# Closure of a pore network by TiO₂ atomic layer deposition

## Problem

A porous glass of Vycor type is coated with TiO₂ by atomic layer deposition (ALD). The glass and the film are represented by the following model, and all results are the model's.

**Pore space.** Spherical cavities of equal radius $R$ are joined by cylindrical throats into an infinite Bethe network: each cavity has $z\ge 3$ throats, and there are no loops. The throats control passage, but their volume and the film inside them are left out of the volume balance. The throat radii $r$ are independent random variables with one continuous cumulative distribution $F(r)$, the probability that a radius is at most $r$.

**Gas access.** The reactants are supplied from infinity. The larger reactant, called the precursor, is a hard sphere of radius $r_m$. A throat carrying a film of thickness $t$ is *open* if $r-t>r_m$ and *closed* otherwise. A cavity is *accessible* if an infinite path of distinct open throats starts from it.

**Growth.** Each exposure saturates the self-limiting reaction in every accessible cavity and in every open throat attached to one. These surfaces gain a thickness $g$ per cycle, starting with the first cycle. Other surfaces gain nothing, and no film is removed. After $N$ cycles the nominal thickness is $h=gN$, which is treated as a continuous variable.

**Data.** The throat radii are distributed uniformly between $r_1$ and $r_2$. All values in this table are assumed parameters.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Coordination number | $z$ | 4 |
| Cavity radius | $R$ | 4.0 nm |
| Smallest throat radius | $r_1$ | 1.0 nm |
| Largest throat radius | $r_2$ | 3.0 nm |
| Precursor radius | $r_m$ | 0.3 nm |
| Growth per cycle | $g$ | 0.05 nm |
| Initial porosity | $\phi_0$ | 0.30 |

The film is assumed to have the density of a tetragonal cell that holds 2 TiO₂ units and has the compiled rutile lattice constants $a$ = 4.59308 Å and $c$ = 2.95889 Å (Burdett 1987, 295 K). The atomic masses are given as 47.867 amu for Ti and 15.999 amu for O.

**Tasks.**

1. Derive the condition for the thickness $h_c$ at which long-range gas access ends, for general $z$ and $F$.
2. Evaluate $h_c$ and find the cycle in which it is reached.
3. Find the accessible fraction of the cavities and the mass uptake per cycle as functions of $h$.
4. Find the final porosity and the total mass gained per unit volume of the porous body.

## Solution

### Step 1. Reduce growth to a question about the original radii

Call a throat *wide* at nominal thickness $h$ if its original radius satisfies $r>h+r_m$. Each throat is wide independently of the others, with probability

$$p(h)=1-F(h+r_m). \tag{1}$$

A throat in a region that has been cut off stops growing, so it can remain open after it has ceased to be wide.

> **Predict.** Can such throats keep a cavity accessible when it has no infinite path of wide throats?

They cannot. Suppose that a cavity is accessible at $h$, so that it has an infinite path of open throats. Throats never reopen, so this path was open at every earlier stage. Each throat on it has therefore been supplied in every cycle and carries the full thickness $h$. Being open, it satisfies $r-h>r_m$, which means that it is wide.

Conversely, no throat carries more than $h$, so every wide throat is open, and an infinite path of wide throats gives access. A cavity is thus accessible if and only if an infinite path of wide throats starts from it. This is bond percolation with the probability $p$ of equation (1).

### Step 2. Follow one branch

Stand in a cavity and choose one of its throats. Let $Q$ be the probability that no infinite path of wide throats leaves through it.

> **Predict.** In which two ways can this branch fail? Will the equation for $Q$ contain the power $z$ or the power $z-1$?

Either the throat is not wide, with probability $1-p$, or it is wide and all the onward branches from the next cavity fail. One of the $z$ throats of that cavity is the one just used, which leaves $z-1$ onward branches. Without loops they share no throats, so they fail independently, each with probability $Q$:

$$Q=1-p+p\,Q^{z-1}. \tag{2}$$

The value $Q=1$ solves equation (2) for every $p$, so a rule for choosing the root is needed. Let $Q_n$ be the probability that no path of $n$ wide throats leaves through the chosen throat. The same reasoning gives

$$Q_{n+1}=1-p+p\,Q_n^{\,z-1},\qquad Q_0=0.$$

The right side is nondecreasing in $Q_n$. By induction the sequence never decreases and never exceeds any root of equation (2) in $[0,1]$, so it converges to the smallest such root. In a network with finite branching, an infinite path exists if paths of every length exist (König's lemma). Hence $Q$ is that smallest root.

### Step 3. Find the threshold

> **Predict.** A cavity reached through one throat offers on average $p(z-1)$ wide throats onward. At what value of this product should access end?

Write equation (2) as $1-Q=p\,(1-Q^{z-1})$. For a root with $Q<1$, division by $1-Q$ gives

$$\frac1p=1+Q+\dots+Q^{z-2}. \tag{3}$$

As $Q$ goes from 0 to 1, the right side rises strictly from 1 to $z-1$. A root below 1 therefore exists if and only if $p(z-1)>1$. Access ends when the product equals one, at

$$p_c=\frac{1}{z-1}.$$

Inserting this in equation (1) answers task 1:

$$\boxed{F(h_c+r_m)=1-\frac{1}{z-1}=\frac{z-2}{z-1}} \tag{4}$$

If $F$ is flat at this level, $h_c$ is the smallest solution. For a point-like precursor, $r_m=0$, the condition becomes $F(h_c)=(z-2)/(z-1)$.

Equation (4) rests on an infinite network without loops, independent throat radii, and saturated growth of equal thickness on all supplied surfaces. It gives a positive $h_c$ when the uncoated network is accessible, that is, when $F(r_m)<(z-2)/(z-1)$.

### Step 4. Put in the numbers

> **Predict.** With $z=4$, does access end before or after a throat of mean radius ceases to be wide?

Let $\Delta=r_2-r_1$, which is 2 nm. The uniform distribution is $F(r)=(r-r_1)/\Delta$ for $r_1\le r\le r_2$, and equation (4) gives

$$h_c=r_1-r_m+\frac{z-2}{z-1}\,\Delta. \tag{5}$$

For $z=4$ the fraction is 2/3, so

$h_c$ = 1.0 nm − 0.3 nm + (2/3)(2 nm) = **2.03 nm**.

The corresponding number of cycles is

$h_c/g$ = (2.03 nm)/(0.05 nm per cycle) = 40.7 cycles,

so access ends during **cycle 41**.

The first throats close at $h_0=r_1-r_m$ = 0.700 nm. A throat of mean radius $\bar r=(r_1+r_2)/2$ ceases to be wide at 1.70 nm, and the largest throats would do so at 2.70 nm. The threshold lies between these last two values. At $h_c$ one third of all throats are still wide, but they form finite clusters that the precursor cannot reach.

### Step 5. Find the accessible fraction and the uptake

> **Predict.** Is the probability $P$ that a cavity is accessible equal to $1-Q^{z-1}$ or to $1-Q^{z}$?

The starting cavity has no incoming throat to exclude. It is cut off when all $z$ of its branches fail, so $P=1-Q^z$.

For $z=4$, equation (3) is the quadratic $Q^2+Q+1=1/p$. Its nonnegative root gives, for $h_0\le h\le h_c$,

$$p=\frac{r_2-r_m-h}{\Delta},\qquad Q=\sqrt{\frac1p-\frac34}-\frac12,\qquad P=1-Q^4. \tag{6}$$

Below $h_0$ we have $P=1$, and above $h_c$ we have $P=0$.

To convert film volume into mass, use the density of the model film,

$$\rho=\frac{2\,(m_{\mathrm{Ti}}+2m_{\mathrm O})}{a^2c}.$$

The cell mass is 159.7 amu and the cell volume is 62.42 Å³, so $\rho$ = 4.25 g/cm³.

A unit volume of the porous body contains $n_c=\phi_0/(\tfrac43\pi R^3)$ cavities. Each accessible cavity has a free wall area $4\pi(R-h)^2$. An increment $dh$ therefore adds the mass $dm=\rho\,n_c\,4\pi(R-h)^2P\,dh$ per unit volume. The uptake per cycle is

$$\frac{dm}{dN}=\frac{3\rho\,\phi_0\,g}{R}\left(1-\frac hR\right)^2P(h). \tag{7}$$

The ratio $g/R$ is a pure number, so the prefactor has the unit of a density. Its value, the initial uptake, is 47.8 mg/cm³ per cycle. Equations (6) and (7) give the later values:

| $N$ | $h$ (nm) | $p$ | $Q$ | $P$ | $dm/dN$ (mg/cm³ per cycle) |
|---|---|---|---|---|---|
| 20 | 1 | 0.850 | 0.153 | 0.999 | 26.9 |
| 30 | 1.50 | 0.600 | 0.457 | 0.956 | 17.9 |
| 35 | 1.75 | 0.475 | 0.664 | 0.805 | 12.2 |
| 40 | 2 | 0.350 | 0.952 | 0.180 | 2.15 |

After 30 cycles a fraction 0.40 of the throats has ceased to be wide, yet a fraction 0.956 of the cavities is still accessible. Up to this point the shrinking wall area has reduced the uptake more than the loss of access has.

At the threshold, $p=1/3$ and $Q=1$. Differentiating equation (6) there gives $dQ/dp=-3$ and $dP/dp=-4Q^3\,dQ/dp=12$. Since $p-1/3=(h_c-h)/\Delta$, to first order below the threshold

$$P\simeq\frac{12\,(h_c-h)}{\Delta}.$$

The accessible fraction and the uptake per cycle both fall linearly to zero at $h_c$.

Step 5 is summarized in the plot, which shows $p$, $P$, the wall area factor $(1-h/R)^2$ and the uptake per cycle relative to its initial value as functions of $h$, for $z$ = 4, $R$ = 4.0 nm, $r_m$ = 0.3 nm and throat radii from 1.0 to 3.0 nm. Although $p$ falls from $h_0$ = 0.700 nm onward, $P$ stays close to one up to about 1.5 nm, so the uptake at first follows the shrinking wall area. The loss of access then takes over and brings the uptake to zero at $h_c$ = 2.03 nm, where one third of the throats are still wide.

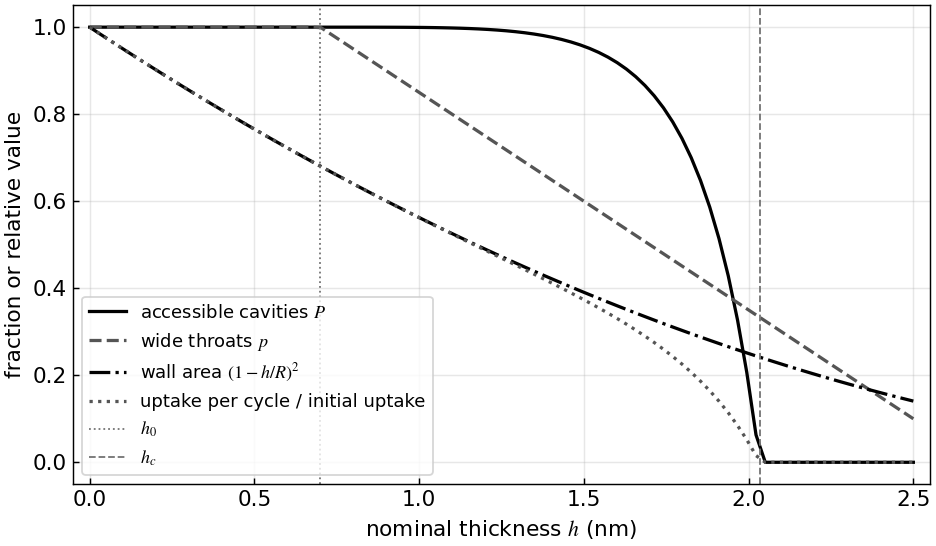

### Step 6. Count the voids left behind

If every cavity carried the thickness $h_c$, the fraction of the original pore volume left empty would be $(1-h_c/R)^3$ = 0.119.

> **Predict.** Is the true unfilled fraction larger or smaller than this estimate?

It is larger. A cavity stops growing at the thickness $h_s$ at which it loses access, and it keeps a void of radius $R-h_s$. The values of $h_s$ lie between $h_0$ and $h_c$, so the estimate is a lower bound.

The probability that a cavity has been cut off by the thickness $h$ is $1-P=Q^4$. Use $Q$ as the variable: it runs from 0 at $h_0$ to 1 at $h_c$, and the fraction of cavities cut off in the interval $dQ$ is $4Q^3\,dQ$. Solving the first relation of equation (6) for the thickness, with $p=1/(1+Q+Q^2)$, gives

$$h_s(Q)=r_2-r_m-\frac{\Delta}{1+Q+Q^2}. \tag{8}$$

The mean final thickness is $\langle h_s\rangle=\int_0^1 4Q^3h_s\,dQ$. To evaluate it, use

$$\frac{Q^3}{1+Q+Q^2}=Q-1+\frac{1}{1+Q+Q^2},$$

$$\int_0^1\frac{dQ}{1+Q+Q^2}=\frac{2}{\sqrt3}\left[\arctan\frac{2Q+1}{\sqrt3}\right]_0^1=\frac{\pi}{3\sqrt3}.$$

The term $Q-1$ integrates to $-1/2$, so

$$\langle h_s\rangle=r_2-r_m-\Delta\left(\frac{4\pi}{3\sqrt3}-2\right).$$

This is 1.86 nm, below $h_c$ = 2.03 nm.

The final porosity $\phi_f$ follows from averaging the void volume with the same weight:

$$\frac{\phi_f}{\phi_0}=\int_0^1 4Q^3\left(1-\frac{h_s(Q)}{R}\right)^3dQ. \tag{9}$$

Numerical integration with equation (8) gives $\phi_f/\phi_0$ = 0.155, which is 1.31 times the lower bound. The porosity left behind closed throats is

$\phi_f$ = 0.30 × 0.155 = **0.0466**.

The rest of the original pore volume is filled with TiO₂. The mass gained per unit volume of the porous body is

$m=\rho\,(\phi_0-\phi_f)$ = (4.25 g/cm³) × 0.253 = **1.08 g/cm³**.

> **Predict.** How can the uptake curve of step 5 be used to check this mass?

Integrate equation (7) over all cycles, with $dN=dh/g$ and $P=1$ below $h_0$:

$$m=\rho\,\phi_0\left[1-\left(1-\frac{h_0}{R}\right)^3+\frac{3}{R}\int_{h_0}^{h_c}\left(1-\frac hR\right)^2P(h)\,dh\right].$$

Numerical integration gives 1.08 g/cm³. Adding the film cycle by cycle and adding it cavity by cavity give the same mass.

### Step 7. Change the network

> **Predict.** Does a broader throat distribution with the same mean radius bring closure earlier or later? Can a higher coordination number remove the voids?

In terms of the mean radius, equation (5) reads

$$h_c=\bar r-r_m+\frac{z-3}{2(z-1)}\,\Delta.$$

For $z=3$ the width drops out, and $h_c$ = 1.70 nm. For $z>3$ the coefficient of $\Delta$ is positive, so a broader uniform distribution with the same mean delays closure. With the given radii and $z=6$, the threshold is $h_c$ = 2.30 nm.

The fraction $(z-2)/(z-1)$ in equation (5) is less than one for every finite $z$, so $h_c<r_2-r_m$. Whatever the coordination number, each cavity of this model therefore keeps a void of radius greater than $R-r_2+r_m$ = 1.30 nm. Further cycles cannot fill it, because $P=0$ for $h\ge h_c$.